# Majumdar–Ghosh chain: dimer ground states

## Premises and conventions

Consider $N$ spins $S=1/2$ on a ring, with $N$ even and $N\ge 6$. Site labels are read modulo $N$. Spin operators are dimensionless, so $\mathbf S_i^2=3/4$. The Hamiltonian is

$$H=J_1\sum_{i=1}^{N}\mathbf S_i\cdot\mathbf S_{i+1}+J_2\sum_{i=1}^{N}\mathbf S_i\cdot\mathbf S_{i+2},\qquad J_1>0 .$$

Positive couplings are antiferromagnetic, and each bond is counted once. The Majumdar–Ghosh point is $J_2=J_1/2$. The normalised singlet on two sites is

$$[i,j]=\frac{1}{\sqrt2}\left(\uparrow_i\downarrow_j-\downarrow_i\uparrow_j\right)=-[j,i].$$

The two nearest-neighbour singlet coverings of the ring are

$$\Phi_1=[1,2][3,4]\cdots[N-1,N],\qquad \Phi_2=[2,3][4,5]\cdots[N,1].$$

**Claims at $J_2=J_1/2$.** The ground-state energy is $E_0=-3NJ_1/8$. The ground space is spanned by $\Phi_1$ and $\Phi_2$, whose overlap has magnitude $2^{1-N/2}$. In either covering, spins on different dimers are uncorrelated.

## Step 1: the Hamiltonian as a sum of projectors

Let $\mathbf T_i=\mathbf S_i+\mathbf S_{i+1}+\mathbf S_{i+2}$. Squaring gives

$$\mathbf T_i^2=\frac94+2\left(\mathbf S_i\cdot\mathbf S_{i+1}+\mathbf S_{i+1}\cdot\mathbf S_{i+2}+\mathbf S_i\cdot\mathbf S_{i+2}\right).$$

Three spins 1/2 combine to total spin 3/2 or 1/2, for which $\mathbf T_i^2$ equals $15/4$ or $3/4$. The operator

$$P_i=\frac13\left(\mathbf T_i^2-\frac34\right)=\frac12+\frac23\left(\mathbf S_i\cdot\mathbf S_{i+1}+\mathbf S_{i+1}\cdot\mathbf S_{i+2}+\mathbf S_i\cdot\mathbf S_{i+2}\right)$$

is therefore 1 on spin 3/2 and 0 on spin 1/2. It is the projector onto spin 3/2.

In the sum over $i$, each nearest-neighbour bond appears in two triples and each next-nearest-neighbour bond in one:

$$\sum_iP_i=\frac N2+\frac23\left(2\sum_i\mathbf S_i\cdot\mathbf S_{i+1}+\sum_i\mathbf S_i\cdot\mathbf S_{i+2}\right).$$

Solving for the bracket and multiplying by $J_1/2$ gives, at $J_2=J_1/2$,

$$H=-\frac{3NJ_1}{8}+\frac{3J_1}{4}\sum_{i=1}^NP_i .$$

Since $P_i\ge0$ and $J_1>0$, every energy satisfies $E\ge-3NJ_1/8$.

## Step 2: both coverings reach the bound

The triple $i,i+1,i+2$ contains the bonds $(i,i+1)$ and $(i+1,i+2)$. One of them starts at an odd site and belongs to $\Phi_1$. The other starts at an even site and belongs to $\Phi_2$. Hence in each covering every triple contains one complete dimer.

Let $\mathbf K$ be the total spin of that dimer and $\mathbf S_c$ the third spin of the triple. A singlet obeys $\mathbf K\,\Phi=0$, so

$$\mathbf T_i^2\,\Phi=\left(\mathbf S_c^2+2\,\mathbf S_c\cdot\mathbf K+\mathbf K^2\right)\Phi=\frac34\,\Phi .$$

Thus $P_i\Phi_1=P_i\Phi_2=0$ for all $i$. Both coverings are ground states, and

$$\boxed{\frac{E_0}{N}=-\frac{3J_1}{8}}$$

## Step 3: there are no further ground states

A ground state must be annihilated by every $P_i$. The following lemma restricts such states.

**Lemma.** Let $\Psi=[z,a]\,\xi$, where $\xi$ lives on sites $b,c$ and possibly on others, but not on $z$ or $a$. Let $P_{abc}$ project $a,b,c$ onto spin 3/2. Then $P_{abc}\Psi=0$ requires $b,c$ to form a singlet in $\xi$.

*Proof.* Site $a$ of the singlet $[z,a]$ has the reduced density matrix $\frac12\mathbb 1$. Since $\mathrm{Tr}_a\mathbf S_a=0$,

$$\langle\Psi|P_{abc}|\Psi\rangle=\frac12\langle\xi|\mathrm{Tr}_aP_{abc}|\xi\rangle=\frac12\left\langle\xi\left|1+\frac43\mathbf S_b\cdot\mathbf S_c\right|\xi\right\rangle=\frac23\langle\xi|Q_{bc}|\xi\rangle ,$$

where $Q_{bc}=\frac34+\mathbf S_b\cdot\mathbf S_c$ is the triplet projector. The left side vanishes if $P_{abc}\Psi=0$, so $Q_{bc}\xi=0$. ∎

Now take open sites $1,\dots,M$ and let $G_M$ be the space annihilated by $P_1,\dots,P_{M-2}$. With arbitrary one-site states $\chi,\chi'$, an arbitrary two-site state $\eta$ and a number $c$, the elements of $G_M$ have the form

- $M$ odd: $[1,2]\cdots[M-2,M-1]\,\chi_M+\chi'_1\,[2,3]\cdots[M-1,M]$,
- $M$ even: $c\,[1,2]\cdots[M-1,M]+[2,3]\cdots[M-2,M-1]\,\eta_{1,M}$.

This follows by induction.

**Start, $M=3$.** The spin-3/2 space has dimension 4, so $G_3$ has dimension $8-4=4$. The states $[1,2]\chi_3$ and $\chi'_1[2,3]$ lie in $G_3$. For each value of $S^z=\pm1/2$ they supply two vectors that are not proportional to each other, so they span $G_3$.

**From odd $M$ to $M+1$.** An element of $G_{M+1}$ is an element of $G_M$ whose free states may be entangled with the new site:

$$[1,2]\cdots[M-2,M-1]\,\xi_{M,M+1}+[2,3]\cdots[M-1,M]\,\eta_{1,M+1}.$$

The projector $P_{M-1}$ annihilates the second term, because its triple contains the dimer $[M-1,M]$. It must then annihilate the first term too. The lemma with $z=M-2$, $a=M-1$ gives $\xi\propto[M,M+1]$, which is the even form.

**From even $M$ to $M+1$.** The candidate is

$$[1,2]\cdots[M-1,M]\,\chi_{M+1}+[2,3]\cdots[M-2,M-1]\,\eta_{1,M,M+1}.$$

Now $P_{M-1}$ annihilates the first term, and the lemma gives $\eta=\chi'_1[M,M+1]$. This is the odd form.

**Closing the ring.** A ground state of the ring lies in $G_N$ and so has the even form with $M=N$. The projector $P_{N-1}$ acts on sites $N-1,N,1$. It annihilates $\Phi_1$, so the lemma forces $\eta\propto[N,1]$. The state is then a combination of $\Phi_1$ and $\Phi_2$.

## Step 4: overlap of the coverings

Write the singlet amplitude as $\epsilon_{ss'}/\sqrt2$, with

$$\epsilon=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad \epsilon^2=-\mathbb 1 .$$

The amplitudes are real. The $N/2$ factors of $\Phi_1$ and the $N/2$ factors of $\Phi_2$ alternate around the ring, so the sum over all spin configurations is a trace:

$$\omega\equiv\langle\Phi_1|\Phi_2\rangle=2^{-N/2}\sum_{s_1\ldots s_N}\epsilon_{s_1s_2}\epsilon_{s_2s_3}\cdots\epsilon_{s_Ns_1}=2^{-N/2}\,\mathrm{Tr}\,\epsilon^N .$$

With $\epsilon^N=(-1)^{N/2}\mathbb 1$ this becomes

$$\boxed{\omega=(-1)^{N/2}\,2^{\,1-N/2}}$$

For $N\ge6$ we have $|\omega|<1$. The coverings are linearly independent, and the ground space has dimension two. As $N\to\infty$ they become orthogonal.

## Step 5: spin correlations

**Within one covering.** The reduced density matrix $\frac12\mathbb 1$ gives $\langle S_i^\alpha\rangle=0$ and $\langle S_i^\alpha S_i^\beta\rangle=\delta_{\alpha\beta}/4$. If $i,j$ form a dimer, $S_j^\beta\Phi=-S_i^\beta\Phi$, and therefore

$$\langle S_i^\alpha S_j^\beta\rangle=-\frac{\delta_{\alpha\beta}}4,\qquad\langle\mathbf S_i\cdot\mathbf S_j\rangle=-\frac34 .$$

If $i,j$ belong to different dimers, the expectation value factorises:

$$\langle S_i^\alpha S_j^\beta\rangle=\langle S_i^\alpha\rangle\langle S_j^\beta\rangle=0 .$$

There is no spin correlation beyond one dimer.

**In the symmetric combinations.** Translation by one site exchanges $\Phi_1$ and $\Phi_2$. The normalised translation eigenstates are

$$\Phi_\pm=\frac{\Phi_1\pm\Phi_2}{\sqrt{2(1\pm\omega)}} .$$

Their correlations need the cross element. Inserting $S^z=\sigma^z/2$ at sites $i$ and $j$ of the trace, and using $\sigma^z\epsilon=-\epsilon\sigma^z$, gives $\langle\Phi_1|S_i^zS_j^z|\Phi_2\rangle=(-1)^{i-j}\omega/4$. Both coverings are invariant under global spin rotations, so the three components contribute equally:

$$\langle\Phi_1|\mathbf S_i\cdot\mathbf S_j|\Phi_2\rangle=\frac34(-1)^{i-j}\,\omega\qquad(i\ne j).$$

At ring distance two or more the diagonal elements vanish, which leaves

$$\langle\mathbf S_i\cdot\mathbf S_j\rangle_\pm=\pm\frac34\,\frac{(-1)^{i-j}\,\omega}{1\pm\omega}.$$

This tends to zero as $N\to\infty$.

## Step 6: moving away from the point

Let $J_2=\alpha J_1$ with $0\le\alpha\le1/2$, and let $W=\sum_i\mathbf S_i\cdot\mathbf S_{i+2}$. Then

$$H(\alpha)=H(1/2)+\left(\alpha-\frac12\right)J_1W .$$

**Upper bound.** By Step 5, $\langle\Phi_1|W|\Phi_1\rangle=0$. The energy expectation of a covering stays at $-3NJ_1/8$, and the variational principle gives $E_0/N\le-3J_1/8$.

**Lower bound.** Write $H(\alpha)=\sum_ih_i$ with

$$h_i=\frac{J_1}2\,\mathbf S_{i+1}\cdot\mathbf L_i+J_2\,\mathbf S_i\cdot\mathbf S_{i+2},\qquad\mathbf L_i=\mathbf S_i+\mathbf S_{i+2}.$$

Let $\ell$ be the spin quantum number of $\mathbf L_i$ and $T$ that of the triple. The eigenvalues of $h_i$ are

| $\ell$ | $T$ | eigenvalue |
|---|---|---|
| 0 | 1/2 | $-3J_2/4$ |
| 1 | 1/2 | $-J_1/2+J_2/4$ |
| 1 | 3/2 | $J_1/4+J_2/4$ |

For $\alpha\le1/2$ the second is the lowest. Since the expectation value of each $h_i$ is at least this eigenvalue,

$$-\frac{J_1}2+\frac{J_2}4\;\le\;\frac{E_0}N\;\le\;-\frac{3J_1}8 .$$

The window has width $(J_1-2J_2)/8$ and closes at $J_2=J_1/2$.

**Energy spread of a covering.** Two adjacent dimers $(a,a')$ and $(b,b')$, in ring order, are joined by the next-nearest-neighbour bonds $(a,b)$ and $(a',b')$. On singlets $\mathbf S_{a'}=-\mathbf S_a$ and $\mathbf S_{b'}=-\mathbf S_b$, so the two bonds together act as $2\,\mathbf S_a\cdot\mathbf S_b$. The squared norm of the resulting vector is

$$4\sum_{\alpha'\beta'}\left(\frac{\delta_{\alpha'\beta'}}4\right)^2=\frac34 .$$

Vectors from different dimer pairs are orthogonal, because their scalar product contains a factor $\langle S^{\alpha'}\rangle=0$. There are $N/2$ pairs, so $\langle W^2\rangle=3N/8$. The standard deviation of the energy in $\Phi_1$ is

$$\Delta E=\left(\frac12-\alpha\right)J_1\sqrt{\frac{3N}8}.$$

It is nonzero for $\alpha<1/2$, so the covering is then no longer an eigenstate.

**Sharper bound on a finite ring.** The state $\Phi_-$ is also a trial state. Step 5 at distance two gives

$$\frac{E_0}N\le\frac{E_-}N=-\frac{3J_1}8-\left(\alpha-\frac12\right)J_1\,\frac34\,\frac{\omega}{1-\omega}.$$

For $\alpha<1/2$ this lies below $-3J_1/8$ when $\omega<0$, that is, when $N/2$ is odd.

## Numerical illustration: a model chain in the setting of CuGeO₃

Take a ring of $N=6$ spins with an assumed ratio $J_2/J_1=$ 0.35 and an assumed $J_1=$ 10 meV, so that $J_2=$ 3.50 meV. The results belong to this model; no measured property of CuGeO₃ enters.

For six sites $\omega=-1/4$. The formulas of Step 6 and a numerical diagonalisation of the 64-dimensional Hamiltonian give

| energy per site | value (meV) |
|---|---|
| lower bound $-J_1/2+J_2/4$ | −4.125 |
| ground state, diagonalised | −3.994 |
| trial state $\Phi_-$ | −3.975 |
| single covering, $-3J_1/8$ | −3.750 |

The window between the bounds is 0.375 meV per site wide. The ground state lies 0.019 meV per site below $\Phi_-$ and 0.244 meV per site below a single covering. The energy spread of a single covering is $\Delta E=$ 2.25 meV for the whole ring, which shows that at this ratio the covering is a trial state and not an eigenstate.

The plot below shows the four energies of the table against $J_2/J_1$ for the same six-site ring, with $J_1$ held at 10 meV. They meet at the Majumdar–Ghosh point $J_2/J_1=1/2$. Below it the ground state runs between the lower bound and $\Phi_-$, closer to $\Phi_-$, and separates from the trial state as the ratio falls.

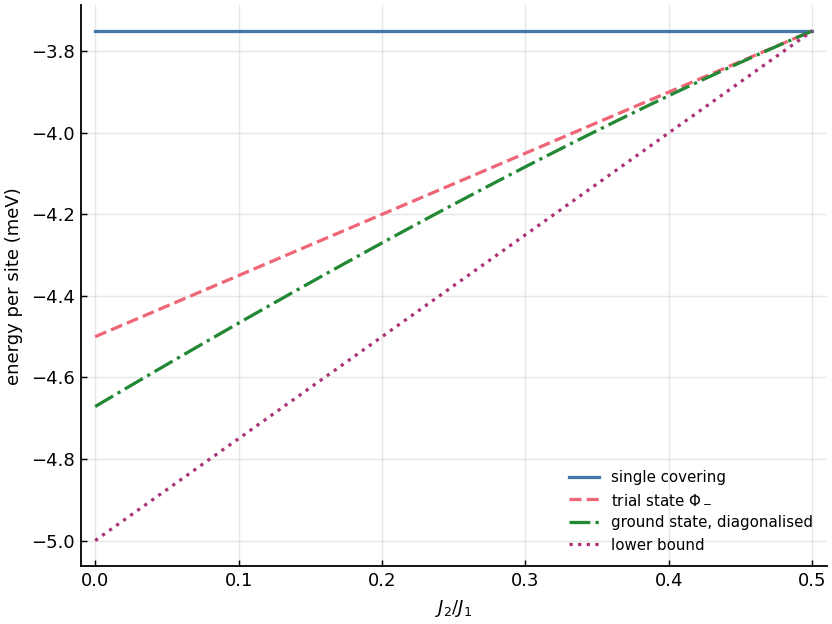

